## Critical strain rate and exit velocity for prompt ignition of a silane jet

Pure silane leaves an open cylinder valve of diameter $d=$ 4 mm with velocity $U$ and enters still air. Which exit velocities let radicals multiply in the mixing layer at the valve mouth?

### Model and conventions

The layer is planar. The coordinate $x$ runs across it, $y$ along it, and $x=0$ is the plane of fastest branching. The density is constant, and the straining flow is

$$u_x=-a x,\qquad u_y=a y,\qquad a=\frac{C U}{d},$$

with $a>0$ and a dimensionless constant $C$. The radical concentration $n(x,t)$ does not depend on $y$ and is small enough for the chemistry to be linear in $n$. Radicals diffuse with constant diffusivity $D$ and have the net branching rate (branching minus termination)

$$\omega(x)=w_0-b x^2,\qquad w_0>0,\quad b>0 .$$

This profile is prescribed: $w_0$ and $b$ do not vary with $a$. The initial radicals occupy a bounded range of $x$. *Prompt ignition* means that they grow exponentially in this layer; if they decay, the release is not promptly ignited.

The numerical example uses these assumed parameters:

- $w_0=$ 10000 s⁻¹;
- $D=$ 1 cm²/s;
- $C=$ 1;
- net branching vanishes at $|x|=\ell=$ 0.2 mm, so that $b=w_0/\ell^2=$ 2.50 × 10¹¹ m⁻² s⁻¹.

The numerical results therefore belong to the model and are not measured properties of silane.

### Wrong attempt

**This attempt is wrong. Its conclusion must not be used.**

"The flow towards the layer vanishes at $x=0$, where branching is fastest, and the streams from the two sides are equal and opposite. Their effects cancel, so the radical balance is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+(w_0-bx^2)\,n. \tag{W}$$

Insert $n=e^{\lambda_{\rm w}t}e^{-\kappa_{\rm w}x^2/2}$. The terms in $x^2$ give $D\kappa_{\rm w}^2=b$, and the constant terms give

$$\lambda_{\rm w}=w_0-D\kappa_{\rm w}=w_0-\sqrt{bD}.$$

For the assumed parameters $\lambda_{\rm w}=$ 5000 s⁻¹, which is positive. The jet ignites promptly at every exit velocity, and there is no critical velocity."

### The symptom

The rate $\lambda_{\rm w}$ contains neither $U$ nor $d$. A radical count shows that this independence is an error.

Switch off the chemistry by setting $w_0=b=0$, and count the radicals in the strip $|y|<L/2$, per unit depth:

$$N=L\int_{-\infty}^{\infty}n\,dx .$$

Gas leaves through each end of the strip at speed $aL/2$. The two ends together remove $aL\int n\,dx=aN$ radicals per unit time. Diffusion carries none through the ends, because $n$ does not depend on $y$, and the gas arriving from large $|x|$ contains none. Hence

$$\frac{dN}{dt}=-aN .$$

Equation (W) without chemistry gives $dN/dt=0$ instead. It has lost the removal of radicals by strain.

### The faulty line

The fault is equation (W) itself. For this divergence-free flow the balance is

$$\frac{\partial n}{\partial t}+u_x\frac{\partial n}{\partial x}=D\frac{\partial^2 n}{\partial x^2}+\omega(x)\,n ,$$

and $u_x=-ax$ puts the term $+ax\,\partial n/\partial x$ on the right-hand side. The claimed cancellation does not occur. Both $x$ and $\partial n/\partial x$ change sign across the centre of a symmetric profile, so their product has the same sign on both sides. Integration by parts gives

$$\int_{-\infty}^{\infty}a x\frac{\partial n}{\partial x}\,dx=-a\int_{-\infty}^{\infty}n\,dx ,$$

which is the loss found in the radical count.

### Mended derivation

The correct equation is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+a x\frac{\partial n}{\partial x}+(w_0-bx^2)\,n .$$

**Growth rate.** Insert $n=e^{\lambda t}e^{-\kappa x^2/2}$. The terms in $x^2$ and the constant terms give, respectively,

$$D\kappa^2-a\kappa-b=0,\qquad \lambda=w_0-D\kappa .$$

The profile decays at large $|x|$ for the positive root,

$$\kappa=\frac{a+\sqrt{a^2+4bD}}{2D},$$

and therefore

$$\lambda=w_0-\frac{a+\sqrt{a^2+4bD}}{2}.$$

**This mode decides the outcome.** Write $n=e^{-ax^2/(4D)}\psi$. The equation becomes

$$\frac{\partial\psi}{\partial t}=D\frac{\partial^2\psi}{\partial x^2}+\left[w_0-\frac a2-\left(b+\frac{a^2}{4D}\right)x^2\right]\psi .$$

The operator on the right is that of a harmonic oscillator with reversed sign. Its eigenvalues are

$$\lambda_m=w_0-\frac a2-\left(m+\frac12\right)\sqrt{a^2+4bD},\qquad m=0,1,2,\dots$$

The largest is $\lambda_0=\lambda$. Its eigenfunction is positive everywhere, so any non-negative, non-zero initial distribution contains it. Radicals grow if $\lambda>0$ and decay if $\lambda<0$.

**Critical strain.** At $\lambda=0$ the growth-rate relation requires $\kappa=w_0/D$. The quadratic for $\kappa$ then reads

$$\frac{w_0^2}{D}-\frac{a w_0}{D}-b=0 ,$$

so that

$$a_c=w_0-\frac{bD}{w_0}.$$

Since $\kappa$ increases with $a$, the rate $\lambda$ decreases with $a$. Radicals grow for $a<a_c$ and decay for $a>a_c$. A positive threshold requires $w_0>\sqrt{bD}$, which is the condition for growth without strain.

**Critical exit velocity.** With $a=CU/d$,

$$\boxed{U_c=\frac dC\left(w_0-\frac{bD}{w_0}\right)}$$

For $U>U_c$ the release occurs without prompt ignition.

### Size of the error for the open valve

The assumed parameters give $a_c=$ 7500 s⁻¹ and $U_c=$ 30 m/s. The wrong attempt has no finite threshold, so its error in the critical velocity is unbounded. The growth rates at three exit velocities are:

| $U$ (m/s) | $a$ (s⁻¹) | correct $\lambda$ (s⁻¹) | wrong $\lambda_{\rm w}$ (s⁻¹) |
|---:|---:|---:|---:|
| 15 | 3750 | 2780 | 5000 |
| 30 | 7500 | 0 | 5000 |
| 60 | 15000 | −6510 | 5000 |

The error in the growth rate is

$$\lambda_{\rm w}-\lambda=\frac{a+\sqrt{a^2+4bD}}{2}-\sqrt{bD},$$

which is positive for every $a>0$ and increases with $a$. At 60 m/s it amounts to 1.15 × 10⁴ s⁻¹ and reverses the sign of the rate. Over 1 ms the wrong equation multiplies its leading mode by 148, whereas the correct equation multiplies its leading mode by 0.00148. The wrong attempt thus predicts a promptly ignited jet where the model releases unburned silane into the air.

The error in the growth rate, $\lambda_{\rm w}-\lambda$, is the vertical gap between the two curves, plotted against $U$ for $d=$ 4 mm, $w_0=$ 10000 s⁻¹, $D=$ 1 cm²/s, $C=$ 1 and $\ell=$ 0.2 mm. The curves meet at $U=0$ and separate as $U$ increases. The correct rate crosses zero at $U_c=$ 30 m/s, while the wrong rate stays positive and constant.

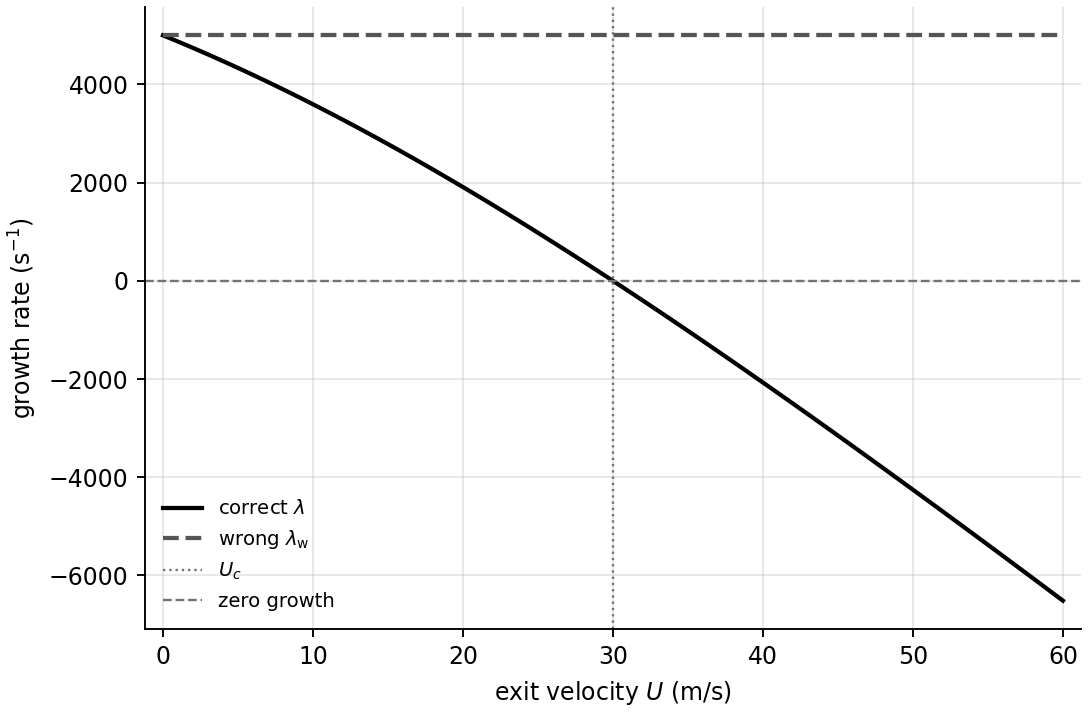

